## Lifetime of true muonium: a misplaced colour factor

True muonium is the Coulomb bound state $\mu^+\mu^-$. We set $\hbar=c=1$, $e^2=4\pi\alpha$, and work to leading order in $\alpha$, with nonrelativistic muons of mass $m\gg m_e$ and a bound-state mass $M=2m$. Each lifetime $\tau=1/\Gamma$ refers to the channel named. The reduced mass $m/2$ gives, for an $nS$ state,

$$|\psi(0)|^2=\frac{m^3\alpha^3}{8\pi n^3}.\tag{1}$$

### A wrong attempt

**The following calculation is wrong.** Take the Van Royen–Weisskopf width for the decay of a $^3S_1$ quarkonium, with quark charge $Qe$, into $e^+e^-$:

$$\Gamma=\frac{16\pi\alpha^2Q^2|\psi(0)|^2}{M^2}.\tag{2}$$

Put $Q^2=1$ and $M=2m$, and insert (1):

$$\Gamma_{\rm wrong}=\frac{4\pi\alpha^2|\psi(0)|^2}{m^2}=\frac{m\alpha^5}{2n^3}.\qquad\text{(wrong)}\tag{3}$$

### The symptom

Virtual one-photon annihilation shifts the triplet level by $\Delta E=m\alpha^4/(4n^3)$, as derived below. An electron loop multiplies the photon propagator by $1/(1-\Pi)\simeq1+\Pi$. Since the energy of a decaying state has imaginary part $-\Gamma/2$,

$$\Gamma=-2\,\Delta E\,\operatorname{Im}\Pi(M^2).\tag{4}$$

The ratio $\Gamma/\Delta E$ is therefore fixed by the loop, whatever the wave function. Equation (3) gives $\Gamma/\Delta E=2\alpha$ and demands $\operatorname{Im}\Pi=-\alpha$. The electron loop supplies $-\alpha/3$: the attempt would need three species of electron.

The invariant mass $\sqrt s$ of the virtual photon is varied in the plot, which shows the electron loop's $-\operatorname{Im}\Pi(s)/\alpha$, derived below, at fixed $m_e$. The curve rises from zero at the pair threshold $2m_e$ and levels off at $1/3$ long before $\sqrt s=M$, marked for an assumed muon mass of 106 MeV. At no energy does it reach the value 1 that (3) demands.

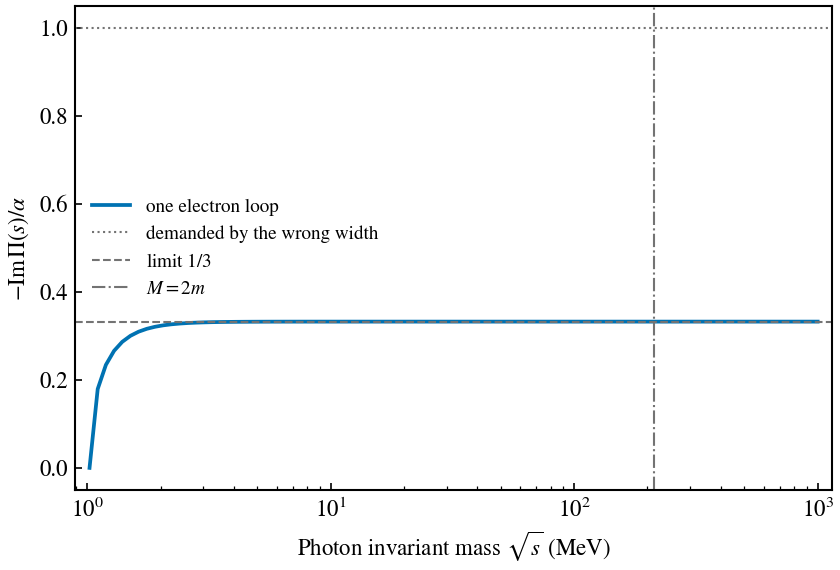

### The faulty line

The first equality in (3) is at fault, because the coefficient 16 in (2) contains a colour factor. A colour singlet of $N$ colours is $N^{-1/2}\sum_a|a\bar a\rangle$. The electromagnetic current annihilates each term equally, so the amplitude carries $N/\sqrt N=\sqrt N$ and the rate carries $N$. Quarks have $N=3$; muons are colourless and have $N=1$.

### The mended derivation

A triplet of unit polarisation vector $\boldsymbol\epsilon$ has the spin matrix $\boldsymbol\sigma\cdot\boldsymbol\epsilon/\sqrt2$. For a nonrelativistically normalised state at rest, the current matrix element to the vacuum is, apart from the charge and a phase,

$$\mathbf J=\sqrt N\,\psi(0)\,\frac{\operatorname{tr}[\boldsymbol\sigma\,(\boldsymbol\sigma\cdot\boldsymbol\epsilon)]}{\sqrt2}=\sqrt{2N}\,\psi(0)\,\boldsymbol\epsilon .$$

The photon propagator contributes $1/M^2$, so

$$\Delta E=\frac{e^2Q^2|\mathbf J|^2}{M^2}=\frac{8\pi\alpha NQ^2|\psi(0)|^2}{M^2},$$

which is $m\alpha^4/(4n^3)$ for muons. The renormalised one-loop vacuum polarisation is

$$\Pi(s)=\frac{2\alpha}{\pi}\int_0^1dx\,x(1-x)\ln\!\left[1-\frac{x(1-x)s}{m_e^2}-i0\right].$$

The logarithm has imaginary part $-\pi$ between $x_\pm=(1\pm\beta)/2$, where $\beta=\sqrt{1-4m_e^2/s}$. Hence

$$\operatorname{Im}\Pi=-2\alpha\int_{x_-}^{x_+}x(1-x)\,dx=-\frac{\alpha}{6}\beta(3-\beta^2)\;\to\;-\frac{\alpha}{3}$$

as $m_e/m\to0$. Equation (4) becomes

$$\Gamma=\frac{N}{3}\,\frac{16\pi\alpha^2Q^2|\psi(0)|^2}{M^2}.$$

Setting $N=3$ recovers (2), while $N=Q^2=1$ gives

$$\boxed{\Gamma(n\,{}^3S_1\to e^+e^-)=\frac{m\alpha^5}{6n^3}.}$$

For two-photon annihilation, Dirac's spin-averaged threshold cross section obeys $\sigma v=\pi\alpha^2/m^2$, with $v$ the relative velocity. Charge conjugation assigns it to the singlet, one of four spin states, so

$$\Gamma(n\,{}^1S_0\to\gamma\gamma)=4\sigma v\,|\psi(0)|^2=\frac{m\alpha^5}{2n^3}.$$

The slip thus makes the two lifetimes equal, whereas the triplet lives three times as long as the singlet.

### Size of the error

For a model muon with an assumed mass of 106 MeV, the singlet lifetime is 0.600 $n^3$ ps and the triplet lifetime is 1.80 $n^3$ ps. For $2\,{}^3S_1$:

| Calculation | Formula for $\Gamma$ | Width (meV) | Lifetime (ps) |
|---|---|---|---|
| Wrong, $N=3$ | $m\alpha^5/16$ | 0.137 | 4.80 |
| Mended, $N=1$ | $m\alpha^5/48$ | 0.0457 | 14.4 |

The slip triples the width and removes two thirds of the lifetime. With an assumed muon lifetime $\tau_\mu$ of 2200 ns and each muon decaying as if free, constituent decay takes $\tau_\mu/2$, or 1100 ns. The mended lifetime is a fraction 1.3 × 10⁻⁵ of this, so annihilation is by far the faster process.